# Symmetry-allowed spin terms in a magnetic cluster expansion

## Result

Let $E(\{\mathbf r_i\},\{\mathbf m_i\})$ be the energy of identical atoms at positions $\mathbf r_i$ with atomic spin moments $\mathbf m_i$. Without spin-orbit coupling, magnetic dipole interaction and external field, and for $E$ polynomial in the moments:

1. $E$ is a polynomial in the scalar products $\mathbf m_i\cdot\mathbf m_j$ (including $i=j$), with coefficients that depend on interatomic distances. Its total degree in the moments is even.

2. The one-body and two-body energy up to fourth degree is
$$E=E_0+\sum_i\left(A m_i^2+B m_i^4\right)+\sum_{i<j}V_{ij},$$
$$\begin{aligned}V_{ij}={}&J\,z_{ij}+C\,z_{ij}^2+\alpha\,(m_i^2+m_j^2)+\beta\,(m_i^4+m_j^4)\\&+D\,m_i^{2}m_j^{2}+F\,(m_i^2+m_j^2)\,z_{ij},\qquad z_{ij}=\mathbf m_i\cdot\mathbf m_j .\end{aligned}$$
Here $E_0$ collects the terms free of moments, and $J,C,\alpha,\beta,D,F$ are functions of $r_{ij}$. $A,B$ are the Landau terms, $J$ the Heisenberg term and $C$ the biquadratic term.

3. The fields $\mathbf h_i=-\partial E/\partial\mathbf m_i$ obey $\sum_i\mathbf m_i\times\mathbf h_i=0$.

4. Such an energy has no magnetic anisotropy on any lattice. Anisotropy requires terms in which a spin tensor of rank $\lambda\ge1$ is contracted with a spatial tensor of the same rank. For a uniform magnetisation the lowest such rank is two. In an hcp crystal with bonds to the twelve neighbours nearest at the ideal axial ratio, the second-degree pair terms of this kind give
$$\Delta E\equiv E_{\perp c}-E_{\parallel c}=3\left[G(a)-G(d)\,\frac{6\gamma^2-4}{4+3\gamma^2}\right]m^{2}$$
per atom, with $\gamma=c/a$, $d=a\sqrt{1/3+\gamma^2/4}$ and $G$ defined in step 6. This vanishes at $\gamma^2=8/3$.

**Conventions.** $\mathbf m_i$ is the spin moment divided by the Bohr magneton, so it is dimensionless and $\mathbf h_i$ is an energy. A negative $J$ favours parallel moments. Pair sums over $i<j$ count each bond once. The number of atoms is finite; crystal energies are quoted per interior atom.

## Proof

### Step 1. The symmetries

Define $E$ as the lowest expectation value of the electronic Hamiltonian $H$, plus the nuclear repulsion, among states whose spin density integrates to the prescribed moment in a region attached to each atom. The regions move rigidly with the atoms.

Under the stated premises $H$ contains no spin operator. A global spin rotation therefore commutes with $H$. It maps a state with moments $\mathbf m_i$ to one with moments $S\mathbf m_i$ and the same energy. The inverse rotation maps back, so the two minima agree:
$$E(\{\mathbf r_i\},\{S\mathbf m_i\})=E(\{\mathbf r_i\},\{\mathbf m_i\}),\qquad S\in SO(3).$$

A rotation or inversion $R\in O(3)$ of the electrons' orbital coordinates, together with the nuclei, leaves the kinetic and Coulomb energies unchanged and does not touch the spins. Hence $E(\{R\mathbf r_i\},\{\mathbf m_i\})=E(\{\mathbf r_i\},\{\mathbf m_i\})$. Translations act likewise. Time reversal leaves $H$ unchanged and reverses every spin, so $E(\{\mathbf r_i\},\{-\mathbf m_i\})=E(\{\mathbf r_i\},\{\mathbf m_i\})$.

### Step 2. The allowed polynomials

At fixed positions, $E$ is a polynomial in the moments that is invariant under $SO(3)$. By the first fundamental theorem for $SO(3)$, it is built from scalar products and triple products $\mathbf m_i\cdot(\mathbf m_j\times\mathbf m_k)$. The product of two triple products is a determinant of scalar products, because $\det M\,\det N=\det(MN^{T})$ for the matrices whose rows are the two sets of vectors. Each invariant can thus be written as
$$P_0+\sum_{ijk}P_{ijk}\;\mathbf m_i\cdot(\mathbf m_j\times\mathbf m_k),$$
where $P_0$ and $P_{ijk}$ are polynomials in scalar products. The first part has even degree and the second odd degree. Time reversal changes the sign of the odd part, which must vanish.

Now choose linearly independent products $I_\nu$ of scalar products that span the remaining polynomials. Then
$$E=\sum_\nu c_\nu(\{\mathbf r_i\})\,I_\nu(\{\mathbf m_i\})$$
with unique $c_\nu$. Spatial invariance of $E$ and this uniqueness give $c_\nu(\{R\mathbf r_i\})=c_\nu(\{\mathbf r_i\})$, and the same for translations. Two labelled sets of points with equal mutual distances are related by a translation and an element of $O(3)$, so $c_\nu$ is a function of the distances. This proves statement 1.

### Step 3. One-body and two-body terms

One moment supplies the scalar product $m_i^2$. Up to fourth degree its polynomials are a constant, $m_i^2$ and $m_i^4$, which are the Landau terms.

Two moments supply $x=m_i^2$, $y=m_j^2$ and $z=\mathbf m_i\cdot\mathbf m_j$. The two lengths and the enclosed angle vary independently, so monomials in $x,y,z$ are linearly independent. There are three at second degree $(x,y,z)$ and six at fourth degree $(x^2,y^2,xy,xz,yz,z^2)$.

Molien's formula confirms this count. Let $d_n$ be the number of independent invariants of degree $n$. With the rotation angle $\omega$ distributed as $(1-\cos\omega)\,d\omega/\pi$ on $[0,\pi]$,
$$\sum_n d_nt^n=\frac1\pi\int_0^\pi\frac{(1-\cos\omega)\,d\omega}{(1-t)^2(1-2t\cos\omega+t^2)^2},\qquad |t|<1 .$$
The two integrals needed are
$$\int_0^\pi\frac{d\omega}{(1-2t\cos\omega+t^2)^2}=\frac{\pi(1+t^2)}{(1-t^2)^3},\qquad
\int_0^\pi\frac{\cos\omega\,d\omega}{(1-2t\cos\omega+t^2)^2}=\frac{2\pi t}{(1-t^2)^3}.$$
Their difference is $\pi(1-t)^2/(1-t^2)^3$, hence
$$\sum_n d_nt^n=\frac1{(1-t^2)^3}=1+3t^2+6t^4+\dots$$

The atoms are identical, so a pair energy is symmetric under $i\leftrightarrow j$. This leaves $x+y$ and $z$ at second degree, and $x^2+y^2$, $xy$, $(x+y)z$ and $z^2$ at fourth degree. Multiplying each by a function of $r_{ij}$ gives $V_{ij}$ and proves statement 2.

If all moments have one fixed length $m$, then $x=y=m^2$ and
$$V_{ij}=\text{(function of }r_{ij})+(J+2Fm^2)\,z_{ij}+C\,z_{ij}^2 .$$
The Heisenberg and biquadratic forms then carry the whole dependence on the angle between the two moments, up to fourth degree.

### Step 4. Fields and total torque

Differentiation of the energy in statement 2 gives
$$\begin{aligned}\mathbf h_i={}&-2(A+2Bm_i^2)\,\mathbf m_i-\sum_{j\ne i}\left(2\alpha+4\beta m_i^2+2Dm_j^2+2Fz_{ij}\right)\mathbf m_i\\&-\sum_{j\ne i}K_{ij}\,\mathbf m_j,\qquad K_{ij}=J+2Cz_{ij}+F(m_i^2+m_j^2).\end{aligned}$$
Terms along $\mathbf m_i$ exert no torque, so
$$\mathbf m_i\times\mathbf h_i=-\sum_{j\ne i}K_{ij}\,\mathbf m_i\times\mathbf m_j .$$
Since $K_{ij}=K_{ji}$ while the vector product is antisymmetric, the sum over $i$ vanishes pair by pair.

The same holds at every degree and body order. Rotate all moments by a small angle $\varepsilon$ about a unit vector $\mathbf n$, so that $\delta\mathbf m_i=\varepsilon\,\mathbf n\times\mathbf m_i$. Spin invariance gives
$$0=\delta E=-\varepsilon\sum_i\mathbf h_i\cdot(\mathbf n\times\mathbf m_i)=-\varepsilon\,\mathbf n\cdot\sum_i\mathbf m_i\times\mathbf h_i .$$
Since $\mathbf n$ is arbitrary, statement 3 follows.

### Step 5. Why anisotropy needs coupled indices

Magnetic anisotropy is the change of $E$ when all moments turn together while the atoms stay in place. That motion is a global spin rotation, under which the energy of step 1 is constant. The hexagonal axis enters the coefficients $c_\nu$ through distances, but it cannot select a spin direction.

With spin-orbit coupling, $H$ keeps its symmetry under joint rotations of positions and spins. Take a uniform magnetisation along the unit vector $\mathbf n$ and expand
$$E(\{\mathbf r_i\},\mathbf n)=\sum_{\lambda\mu}A^*_{\lambda\mu}(\{\mathbf r_i\})\,Y_{\lambda\mu}(\mathbf n).$$
Joint invariance, $E(\{R\mathbf r_i\},R\mathbf n)=E(\{\mathbf r_i\},\mathbf n)$, forces $A_{\lambda\mu}$ to transform under rotations of the positions as $Y_{\lambda\mu}$ does. The spatial and spin indices thus share $\lambda$ and $\mu$ and are summed together. The term $\lambda=0$ does not depend on $\mathbf n$, so anisotropy needs $\lambda\ge1$. Time reversal gives $E(\{\mathbf r_i\},-\mathbf n)=E(\{\mathbf r_i\},\mathbf n)$, which leaves even $\lambda$. The lowest anisotropic rank is two.

In a cluster expansion built from products of $Y_{lm}(\hat{\mathbf r}_{ij})\,Y_{l'm'}(\hat{\mathbf m}_j)$, contracting all $(l,m)$ to rank zero and all $(l',m')$ to rank zero separately retains $\lambda=0$. Coupling each set to the same rank $\lambda\ge1$ and contracting the two resulting tensors to a joint scalar gives terms of rank $\lambda$.

The torque rule changes accordingly. With forces $\mathbf f_i=-\partial E/\partial\mathbf r_i$, a small joint rotation gives
$$\sum_i\left(\mathbf r_i\times\mathbf f_i+\mathbf m_i\times\mathbf h_i\right)=0 .$$

### Step 6. The lowest coupled pair terms

A second-degree pair term has the form $\mathbf u^{T}T(\mathbf r)\mathbf v$, where $\mathbf u$ and $\mathbf v$ are moments of the pair. Joint rotations require $T(R\mathbf r)=R\,T(\mathbf r)R^{T}$. In particular, $T$ commutes with rotations about $\hat{\mathbf r}$, so
$$T=t_1\mathbf 1+t_2\,\hat{\mathbf r}\hat{\mathbf r}^{T}+t_3[\hat{\mathbf r}\times],$$
with $t_1,t_2,t_3$ functions of $r$. Spatial inversion reverses $\mathbf r$ and leaves the axial vectors $\mathbf u,\mathbf v$ unchanged, so $T(-\mathbf r)=T(\mathbf r)$ and $t_3=0$.

The part with $t_1$ is separately invariant. The average of $(S\mathbf u\cdot\hat{\mathbf r})(S\mathbf v\cdot\hat{\mathbf r})$ over all spin rotations $S$ is $\mathbf u\cdot\mathbf v/3$. Subtracting it isolates the coupled part:
$$\begin{aligned}E_{\rm c}=\sum_i\sum_{j\ne i}\Big\{&g(r_{ij})\left[(\mathbf m_i\cdot\hat{\mathbf r}_{ij})^2-\frac{m_i^2}{3}\right]\\&+\frac{p(r_{ij})}{2}\left[(\mathbf m_i\cdot\hat{\mathbf r}_{ij})(\mathbf m_j\cdot\hat{\mathbf r}_{ij})-\frac{\mathbf m_i\cdot\mathbf m_j}{3}\right]\Big\}.\end{aligned}$$
For uniform moments $\mathbf m_i=m\mathbf n$ the energy per atom is
$$e_{\rm c}=m^2\sum_jG(r_{ij})\left[(\mathbf n\cdot\hat{\mathbf r}_{ij})^2-\frac{1}{3}\right],\qquad G=g+\frac{p}{2} .$$
The addition theorem shows the shared index explicitly:
$$(\mathbf n\cdot\hat{\mathbf r})^2-\frac{1}{3}=\frac{2}{3}\cdot\frac{4\pi}{5}\sum_{\mu}Y^*_{2\mu}(\hat{\mathbf r})\,Y_{2\mu}(\mathbf n).$$

### Step 7. The hcp sum

Let $\theta$ be the angle between $\mathbf n$ and the $c$ axis, and $P_2(x)=(3x^2-1)/2$. Each atom has six neighbours in its own layer at distance $a$, with azimuths spaced by $\pi/3$. The squared cosines of six such azimuths sum to three, so
$$\sum_{\rm in}\left[(\mathbf n\cdot\hat{\mathbf r})^2-\frac{1}{3}\right]=3\sin^2\theta-2=-2P_2(\cos\theta).$$

Three neighbours lie in the layer above and three in the layer below, at height $\pm c/2$ and lateral distance $a/\sqrt3$. Their distance is $d=a\sqrt{1/3+\gamma^2/4}$, and the squared cosine of their angle to the axis is $u^2=3\gamma^2/(4+3\gamma^2)$. Within each triangle the cosines of the azimuths sum to zero, which removes the cross terms, and their squares sum to $3/2$. Therefore
$$\begin{aligned}\sum_{\rm out}\left[(\mathbf n\cdot\hat{\mathbf r})^2-\frac{1}{3}\right]&=6u^2\cos^2\theta+3(1-u^2)\sin^2\theta-2\\&=2(3u^2-1)P_2(\cos\theta).\end{aligned}$$

With $3u^2-1=(6\gamma^2-4)/(4+3\gamma^2)$ and $G$ restricted to these twelve bonds,
$$e_{\rm c}(\theta)=\kappa m^2P_2(\cos\theta),\qquad \kappa=2\left[G(d)\,\frac{6\gamma^2-4}{4+3\gamma^2}-G(a)\right].$$
Because $P_2(0)-P_2(1)=-3/2$, the difference is $\Delta E=-\frac{3}{2}\kappa m^2$, the formula in statement 4. At $\gamma^2=8/3$ the fraction equals one and $d=a$, so $\Delta E=0$ for every function $G$.

With $\mathbf e_\phi$ the azimuthal unit vector, the spin torque per atom is
$$-\frac{de_{\rm c}}{d\theta}\,\mathbf e_\phi=-\Delta E\,\sin2\theta\;\mathbf e_\phi .$$
By the joint torque rule, the forces on the atoms supply the opposite total torque. $\blacksquare$

## Numerical illustration: a model of hcp cobalt

All parameters here are assumed, so the results belong to the model. The separately invariant part has $A$ = −60 meV, $B$ = 36 meV, $J$ = −15 meV and $C$ = −1 meV. $J$ and $C$ take these values on all twelve bonds and vanish elsewhere; $\alpha=\beta=D=F=0$ and $E_0$ is set to zero. The coupled part has $G(r)=G_0(a/r)^n$ on the same bonds, with assumed $G_0$ = −1 meV and $n$ = 6. The assumed axial ratio is $\gamma$ = 1.62.

**Moment length.** Half of the twelve bonds belongs to each atom, so the separately invariant energy of a uniform state is
$$e_0(m)=(A+6J)m^2+(B+6C)m^4 .$$
Here $A+6J<0$ and $B+6C>0$, and the minimum lies at
$$m^2=-\frac{A+6J}{2(B+6C)},$$
which gives $m$ = 1.58. This length is kept fixed while the magnetisation turns.

**Anisotropy.** The geometric fraction is $(6\gamma^2-4)/(4+3\gamma^2)$ = 0.9893, and $G(d)/G(a)$ = 1.032. The energies per atom are:

| Magnetisation | $e_0$ (meV) | $e_{\rm c}$ (meV) |
|---|---|---|
| along $c$ | −187.5 | −0.107 |
| in the basal plane | −187.5 | 0.0534 |

The separately invariant energy is the same in both rows. The coupled terms give $\Delta E$ = 0.160 meV per atom, so the $c$ axis is the easy direction of this model. At $\theta=\pi/4$ the spin torque has magnitude 0.160 meV per atom, whereas the separately invariant terms contribute none. Setting $G_0=0$ removes the anisotropy and leaves the Landau, Heisenberg and biquadratic energies unchanged.

$\Delta E$ per atom is plotted against the axial ratio $\gamma$ for three exponents $n$ of the coupled part, with $G_0$ = −1 meV and $m$ = 1.58 held fixed. All three curves pass through zero at $\gamma^2=8/3$, where the anisotropy vanishes for every function $G$. Below this ratio the easy direction is the $c$ axis for $n=3$ and $n=6$ but lies in the basal plane for $n=0$; above it the signs are reversed.

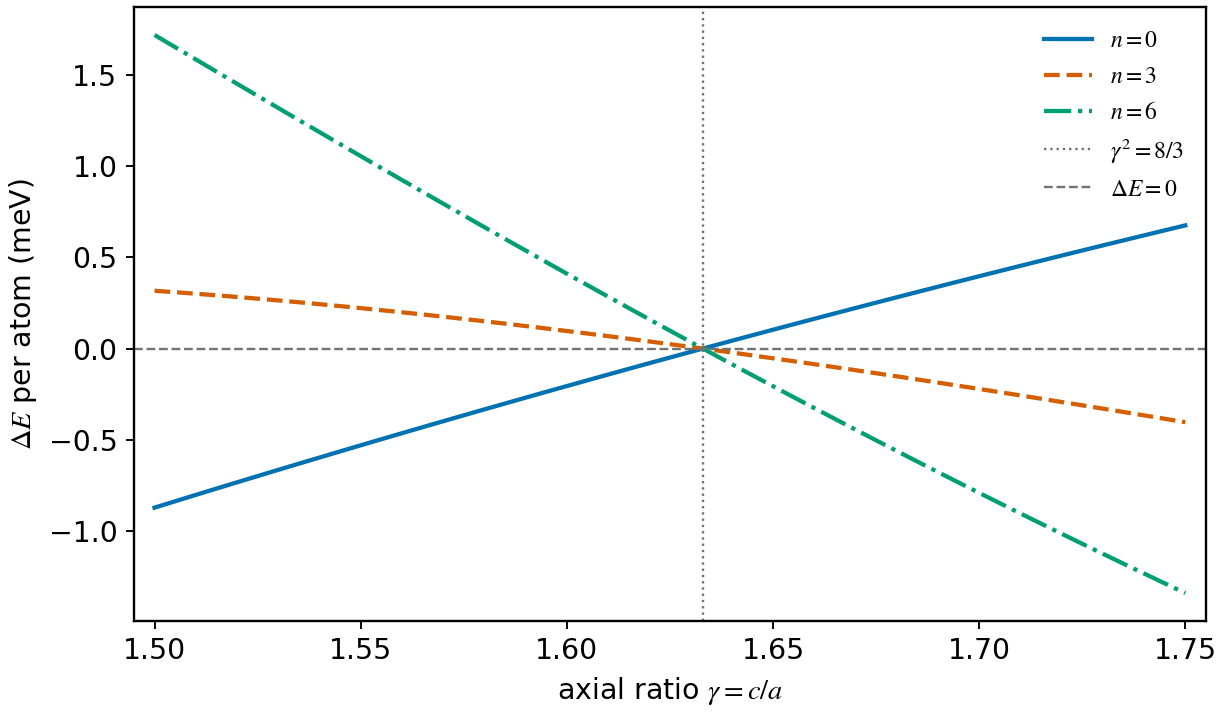

